# Prediction: halve the cooling, keep the film thickness

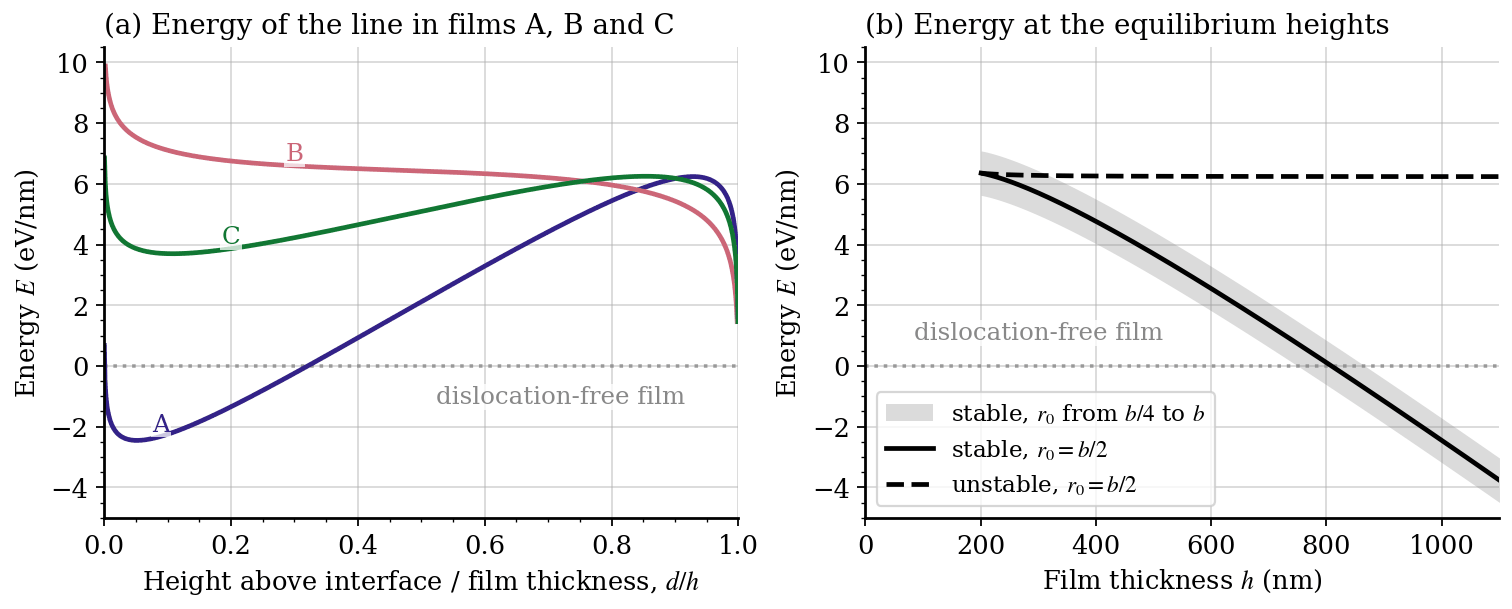

The curves come from an elastic model of a straight screw dislocation in an aluminium film on stiffer sapphire, cooled by 400 K. Films A, B and C are 1000, 150 and 500 nm thick. Suppose you need a 1000 nm film in which this dislocation would cost energy. Would 200 K of cooling do?

## Curve A takes the shape of C

Unequal contraction along two in-plane directions shears the film and pushes the line towards the interface. Halving the cooling halves this push. The elastic forces from interface and surface, at a given $d/h$, scale as $1/h$. A 1000 nm film at half the shear therefore has the same balance of forces as a 500 nm film at full shear.

**Prediction:** the dark blue curve takes the shape of the green one, with its minimum at the same $d/h$. It lies higher by a constant, because the line's elastic energy contains $\ln(h/r_0)$, where $r_0$ is the core cutoff. Doubling $h$ has the same effect on this term as halving $r_0$, which in (b) lifts the solid line to the upper edge of the grey band, about 0.7 eV/nm.

The new minimum is then about $3.7+0.7=4.4$ eV/nm, well above the dislocation-free film. For your purpose, choose 200 K.

## How thick could the film be?

The same rule redraws all of (b). Take the upper edge of the band and double every thickness: this is the predicted stable line for 200 K. Find where that edge meets the dotted line and double the reading to get the new thickness limit.

A 1500 nm film passes and a 2000 nm film fails, even if $r_0$ is varied from $b/4$ to $b$ ($b$ is the Burgers vector length).

The prediction assumes that the shear builds up elastically from a stress-free start. Plastic flow in real aluminium can relax much of it, so use the shear that remains when choosing a thickness.